\section{The Temkin identity for a steady single-route sequence}

\subsection{Premises and conventions}

A mechanism consists of $n$ reversible elementary steps, numbered $i=1,\dots,n$, in a uniform region at fixed temperature $T$. The one-way rates $r_{+i}$ and $r_{-i}$ count the forward and reverse events of step $i$ per unit volume and time, and all of them are positive. One forward event of step $i$ changes the number of units of species $k$ by $\nu_{ki}$, which is negative when the species is consumed.

The species fall into two groups. Terminal species are the reactants and products, whose concentrations are held constant by supply and removal. Intermediates are changed by the $n$ steps alone; free and occupied sites of a catalyst belong to this group. In the steady state the concentration of each intermediate is constant, so that
\begin{equation}
\sum_{i=1}^{n}\nu_{ki}\,(r_{+i}-r_{-i})=0
\qquad\text{for each intermediate } k .
\label{eq:steady}
\end{equation}

The sequence has a single route. This means that the vectors $(w_1,\dots,w_n)$ which satisfy $\sum_i\nu_{ki}w_i=0$ for each intermediate form a space of dimension one. A basis vector of this space is $(\sigma_1,\dots,\sigma_n)$, and its components are the stoichiometric numbers. It is a premise that none of them is zero. The forward direction of each step is chosen so that $\sigma_i>0$.

By Eq.~\eqref{eq:steady} the net rates form a vector of this space. They are therefore a multiple of the basis vector:
\begin{equation}
r_{+i}-r_{-i}=\sigma_i R ,\qquad i=1,\dots,n .
\label{eq:net}
\end{equation}
The overall reaction is the sum of the steps, each taken $\sigma_i$ times. The factor $R$ is its net rate, because terminal species $k$ is formed at the rate $\sum_i\nu_{ki}\sigma_iR$. A product without factors is equal to one throughout.

\subsection{The identity}

For $i=0,1,\dots,n$ define the mixed products
\begin{equation}
T_i=\Bigl(\prod_{j\le i}r_{-j}\Bigr)\Bigl(\prod_{j>i}r_{+j}\Bigr).
\label{eq:mixed}
\end{equation}
The first of them contains forward rates alone and the last contains reverse rates alone:
\begin{equation}
T_0=\prod_{j=1}^{n}r_{+j},\qquad T_n=\prod_{j=1}^{n}r_{-j}.
\label{eq:ends}
\end{equation}
The neighbours $T_{i-1}$ and $T_i$ differ in one factor, which is $r_{+i}$ in the former and $r_{-i}$ in the latter. Their common factors form the product
\begin{equation}
Q_i=\Bigl(\prod_{j<i}r_{-j}\Bigr)\Bigl(\prod_{j>i}r_{+j}\Bigr),
\label{eq:common}
\end{equation}
and Eq.~\eqref{eq:net} then gives
\begin{equation}
T_{i-1}-T_i=Q_i\,(r_{+i}-r_{-i})=\sigma_iQ_i\,R .
\label{eq:difference}
\end{equation}
In the sum over $i$ from 1 to $n$, each of $T_1,\dots,T_{n-1}$ appears once with each sign and cancels. What remains on the left is $T_0-T_n$. With
\begin{equation}
D=\sum_{i=1}^{n}\sigma_iQ_i
=\sigma_1r_{+2}\cdots r_{+n}+r_{-1}\sigma_2r_{+3}\cdots r_{+n}
+\dots+r_{-1}\cdots r_{-(n-1)}\sigma_n
\label{eq:D}
\end{equation}
the result is the Temkin identity
\begin{equation}
R\,D=\prod_{i=1}^{n}r_{+i}-\prod_{i=1}^{n}r_{-i}.
\label{eq:temkin}
\end{equation}

\subsection{Overall forward and reverse rates}

Each term of $D$ is positive, so Eq.~\eqref{eq:temkin} may be divided by $D$. The net rate becomes the difference of two positive quantities. A difference alone does not determine its two parts, since the same amount can be added to both. The overall one-way rates are therefore defined by
\begin{equation}
R_+=\frac{1}{D}\prod_{i=1}^{n}r_{+i},\qquad
R_-=\frac{1}{D}\prod_{i=1}^{n}r_{-i}.
\label{eq:oneway}
\end{equation}
They satisfy $R=R_+-R_-$, and $D$ cancels from their ratio:
\begin{equation}
\frac{R_+}{R_-}=\prod_{i=1}^{n}\frac{r_{+i}}{r_{-i}} .
\label{eq:ratio}
\end{equation}

The definition does not depend on the numbering of the steps. For $R\neq0$, Eq.~\eqref{eq:temkin} gives $D$ as the difference of the two full products divided by $R$, and neither the products nor $R$ change when the steps are renumbered. For $R=0$, Eq.~\eqref{eq:net} gives $r_{+i}=r_{-i}=r_i$, and Eq.~\eqref{eq:D} reduces to $D=\bigl(\prod_jr_j\bigr)\sum_i\sigma_i/r_i$, which is symmetric in the steps.

Division of $D$ by the product of all forward rates gives a second form of the forward rate:
\begin{equation}
\frac{1}{R_+}=\sum_{i=1}^{n}\frac{\sigma_i}{r_{+i}}
\prod_{j<i}\frac{r_{-j}}{r_{+j}} .
\label{eq:resistance}
\end{equation}
The reciprocal forward rate is thus a sum of one contribution per step, in which the contribution of step $i$ is weighted by the reversibilities $r_{-j}/r_{+j}$ of the steps before it.

\subsection{Meaning of the one-way rates in a linear chain}

Let all $\sigma_i=1$, let $n\ge2$, and let step $i$ convert $X_{i-1}$ into $X_i$, one unit into one unit. The intermediates are $X_1,\dots,X_{n-1}$. The end states $X_0$ and $X_n$ are terminal species or, in a catalytic cycle, the same free site. In this case $R_+$ and $R_-$ are the rates of completed passages through the chain.

A passage begins when a forward event of step 1 or a reverse event of step $n$ creates an intermediate. It ends when an end state is reached. Each intermediate carries a label that records where its current passage began. Let $\theta_i$ be the fraction of $X_i$ whose passage began with step 1. Every forward event of step 1 starts such a passage, which is expressed by $\theta_0=1$. No reverse event of step $n$ does so, which is expressed by $\theta_n=0$.

The label does not influence the reaction of an intermediate. Labelled units therefore take part in the forward events of step $i$ at the rate $r_{+i}\theta_{i-1}$ and in its reverse events at the rate $r_{-i}\theta_i$. When the labelled amounts are steady as well, the net labelled flow has the same value $J$ in each step:
\begin{equation}
r_{+i}\theta_{i-1}-r_{-i}\theta_i=J,\qquad i=1,\dots,n .
\label{eq:label}
\end{equation}
Multiplication by $Q_i$ turns the left-hand side into $T_{i-1}\theta_{i-1}-T_i\theta_i$. Summation over $i$ again cancels the inner terms:
\begin{equation}
J\,D=T_0\theta_0-T_n\theta_n=\prod_{i=1}^{n}r_{+i}.
\label{eq:labelsum}
\end{equation}
Hence $J=R_+$. For $i=n$, Eq.~\eqref{eq:label} reads $J=r_{+n}\theta_{n-1}$. This is the rate at which passages begun at $X_0$ reach $X_n$, so $R_+$ is the rate of completed forward passages.

Passages begun at $X_n$ reach $X_0$ at the rate $r_{-1}(1-\theta_1)$. Equation~\eqref{eq:label} with $i=1$ gives $r_{-1}\theta_1=r_{+1}-J$, and therefore
\begin{equation}
r_{-1}(1-\theta_1)=J-(r_{+1}-r_{-1})=R_+-R=R_- .
\label{eq:reversepassage}
\end{equation}
The reverse rate of Eq.~\eqref{eq:oneway} is the rate of completed reverse passages.

\subsection{Relation to the affinity}

Let the one-way rates obey mass action in the activities $a_k$, with rate coefficients $k_{\pm i}$ that depend on temperature alone:
\begin{equation}
r_{+i}=k_{+i}\prod_ka_k^{\alpha_{ki}},\qquad
r_{-i}=k_{-i}\prod_ka_k^{\beta_{ki}},\qquad
\nu_{ki}=\beta_{ki}-\alpha_{ki}.
\label{eq:massaction}
\end{equation}
The chemical potential per particle is $\mu_k=\mu_k^\circ+k_{\mathrm B}T\ln a_k$. The affinity of step $i$ is $A_i=-\sum_k\nu_{ki}\mu_k$.

At equilibrium $A_i=0$, and by detailed balance $r_{+i}=r_{-i}$. These two conditions fix the ratio of the coefficients as $k_{+i}/k_{-i}=\exp\bigl(-\sum_k\nu_{ki}\mu_k^\circ/k_{\mathrm B}T\bigr)$. Since the coefficients do not depend on composition, this ratio also holds away from equilibrium at the same temperature. Insertion into Eq.~\eqref{eq:massaction} yields
\begin{equation}
\frac{r_{+i}}{r_{-i}}=\exp\frac{A_i}{k_{\mathrm B}T}.
\label{eq:stepaffinity}
\end{equation}

The affinity of the overall reaction is $A=\sum_i\sigma_iA_i$. The chemical potentials of the intermediates drop out of it, because $\sum_i\nu_{ki}\sigma_i=0$ for each of them. The ratio in Eq.~\eqref{eq:ratio}, in contrast, contains the unweighted sum of the $A_i$. For $R\neq0$ all $A_i$ have the sign of $R$, by Eqs.~\eqref{eq:net} and \eqref{eq:stepaffinity}. Their sum is then different from zero, and the two results combine to
\begin{equation}
\frac{R_+}{R_-}=\exp\frac{A}{\bar\sigma k_{\mathrm B}T},\qquad
\bar\sigma=\frac{\sum_i\sigma_iA_i}{\sum_iA_i}.
\label{eq:meansigma}
\end{equation}
The number $\bar\sigma$ is a mean of the stoichiometric numbers with positive weights $A_i/\sum_jA_j$. If all $\sigma_i=1$, then $\bar\sigma=1$ and the ratio of the overall rates is $\exp(A/k_{\mathrm B}T)$.

A two-step surface reaction shows the role of the weights. Let $*$ be a free site and consider
\begin{equation}
\mathrm{A}_2+2{*}\rightleftharpoons2\mathrm{A}{*},\qquad
\mathrm{A}{*}+\mathrm{B}\rightleftharpoons\mathrm{AB}+{*}.
\label{eq:surface}
\end{equation}
The steady balance of $\mathrm{A}{*}$ requires the second net rate to be twice the first. Hence $\sigma_1=1$ and $\sigma_2=2$ for the overall reaction $\mathrm{A}_2+2\mathrm{B}\rightleftharpoons2\mathrm{AB}$. The Temkin identity becomes
\begin{equation}
R\,(r_{+2}+2r_{-1})=r_{+1}r_{+2}-r_{-1}r_{-2}.
\label{eq:surfacetemkin}
\end{equation}
Here $R_+/R_-=(r_{+1}/r_{-1})(r_{+2}/r_{-2})$, whereas $\exp(A/k_{\mathrm B}T)=(r_{+1}/r_{-1})(r_{+2}/r_{-2})^2$.

\subsection{One slow step}

Let the rates $r_{\pm l}$ of one step be fixed, and let the one-way rates of all other steps grow without bound. Equation~\eqref{eq:net} for step $l$ fixes $R=(r_{+l}-r_{-l})/\sigma_l$. For $j\neq l$ it follows that $r_{-j}/r_{+j}=1-\sigma_jR/r_{+j}\to1$.

In Eq.~\eqref{eq:resistance} the terms with $i\neq l$ vanish, because $\sigma_i/r_{+i}\to0$ while the products of reversibilities remain bounded. The term with $i=l$ tends to $\sigma_l/r_{+l}$. The limits are
\begin{equation}
R_+\to\frac{r_{+l}}{\sigma_l},\qquad
\frac{R_+}{R_-}\to\frac{r_{+l}}{r_{-l}} .
\label{eq:slow}
\end{equation}

\subsection{Illustration: recombination at a defect in a semiconductor}

A model semiconductor contains defects with one electronic level in the gap. An empty defect captures a conduction electron in step 1, and the occupied defect captures a hole in step 2:
\begin{equation}
\mathrm{e}^-+X_0\rightleftharpoons X_1,\qquad
X_1+\mathrm{h}^+\rightleftharpoons X_0 .
\label{eq:defect}
\end{equation}
The defect acts as a catalyst for the recombination of an electron with a hole. The steady occupation of the defects requires equal net rates of the two steps, so $\sigma_1=\sigma_2=1$.

Let $N$ be the density of defects, $f$ their occupied fraction, and $n_e$ and $p$ the densities of electrons and holes. With capture coefficients $c_n$ and $c_p$ the rates are
\begin{equation}
\begin{aligned}
r_{+1}&=c_nn_eN(1-f), & r_{-1}&=c_nn_1Nf,\\
r_{+2}&=c_ppNf, & r_{-2}&=c_pp_1N(1-f).
\end{aligned}
\label{eq:defectrates}
\end{equation}
The emission coefficients $c_nn_1$ and $c_pp_1$ are taken as independent of $n_e$ and $p$, and detailed balance fixes them. For a nondegenerate semiconductor with Fermi level $E_F$, intrinsic level $E_i$ and intrinsic density $n_i$, the equilibrium densities are $n_i\exp[\pm(E_F-E_i)/k_{\mathrm B}T]$, with the upper sign for electrons. The equilibrium occupation is $1/\{1+\exp[(E_t-E_F)/k_{\mathrm B}T]\}$, where $E_t$ is the effective defect level that includes any degeneracy factor. Equality of the forward and reverse rates in each step gives
\begin{equation}
n_1=n_i\,e^{(E_t-E_i)/k_{\mathrm B}T},\qquad
p_1=n_i\,e^{-(E_t-E_i)/k_{\mathrm B}T},\qquad
n_1p_1=n_i^2 .
\label{eq:n1p1}
\end{equation}

The condition $r_{+1}-r_{-1}=r_{+2}-r_{-2}$ is linear in $f$ and has the solution
\begin{equation}
f=\frac{c_nn_e+c_pp_1}{S},\qquad
S=c_n(n_e+n_1)+c_p(p+p_1).
\label{eq:occupation}
\end{equation}
For two steps $D=r_{+2}+r_{-1}=Nf(c_pp+c_nn_1)$, and Eq.~\eqref{eq:occupation} gives $1-f=(c_pp+c_nn_1)/S$. Equations~\eqref{eq:oneway} and \eqref{eq:ratio} then become
\begin{equation}
R_+=\frac{Nc_nc_p\,n_ep}{S},\qquad
R_-=\frac{Nc_nc_p\,n_i^2}{S},\qquad
\frac{R_+}{R_-}=\frac{n_ep}{n_i^2}.
\label{eq:defectoverall}
\end{equation}

The temperature is 300 K. The assumed parameters of the model are $n_i=10\ \mu\mathrm{m}^{-3}$, $E_t-E_i=0.05$ eV, $N=0.5\ \mu\mathrm{m}^{-3}$, $c_n=20\ \mu\mathrm{m}^3\,\mathrm{s}^{-1}$ and $c_p=10\ \mu\mathrm{m}^3\,\mathrm{s}^{-1}$. In a depleted layer of a junction the carrier densities are held at $n_e=40\ \mu\mathrm{m}^{-3}$ and $p=20\ \mu\mathrm{m}^{-3}$.

Equation~\eqref{eq:n1p1} gives $n_1=69.2\ \mu\mathrm{m}^{-3}$ and $p_1=1.45\ \mu\mathrm{m}^{-3}$, and the occupied fraction is $f=0.340$. The four one-way rates, in $\mu\mathrm{m}^{-3}\,\mathrm{s}^{-1}$, are
\begin{equation}
\begin{aligned}
r_{+1}&=264.1, & r_{-1}&=235.0,\\
r_{+2}&=33.96, & r_{-2}&=4.773.
\end{aligned}
\label{eq:numbers}
\end{equation}
Both steps have the net rate $R=29.2\ \mu\mathrm{m}^{-3}\,\mathrm{s}^{-1}$. The overall one-way rates are $R_+=33.4\ \mu\mathrm{m}^{-3}\,\mathrm{s}^{-1}$ and $R_-=4.17\ \mu\mathrm{m}^{-3}\,\mathrm{s}^{-1}$.

The step ratios are $r_{+1}/r_{-1}=1.12$ and $r_{+2}/r_{-2}=7.12$. Their product is $R_+/R_-=8.00$, equal to $n_ep/n_i^2$. The corresponding affinity $k_{\mathrm B}T\ln(n_ep/n_i^2)$ is 53.8 meV per recombination event. Electron capture accounts for 3.03 meV of it and hole capture for 50.7 meV, so the larger part of the affinity in this model belongs to hole capture.

The affinity per recombination event and its parts $A_1$ and $A_2$ from the two steps are plotted against the hole density $p$, with $n_e=40\ \mu\mathrm{m}^{-3}$ and all other parameters held at the values above. As $p$ rises, the part of hole capture levels off while that of electron capture keeps growing, so that at the highest hole densities the larger part belongs to electron capture.

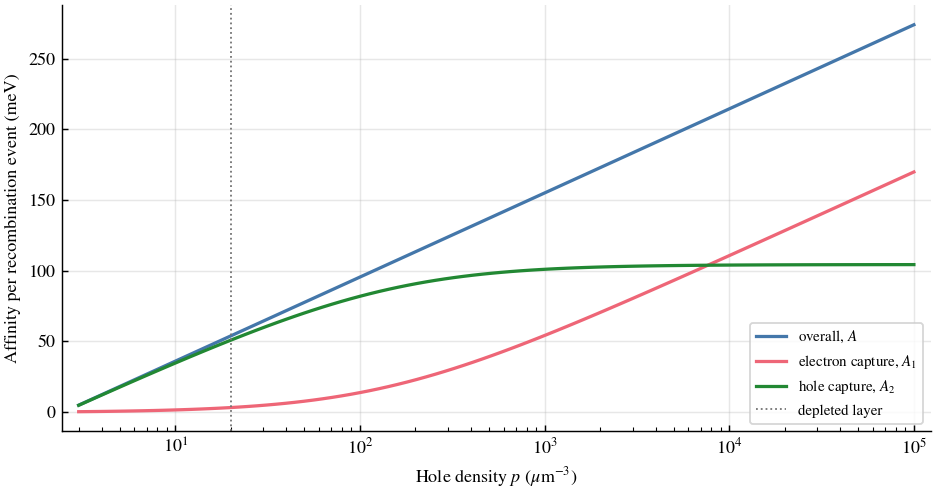

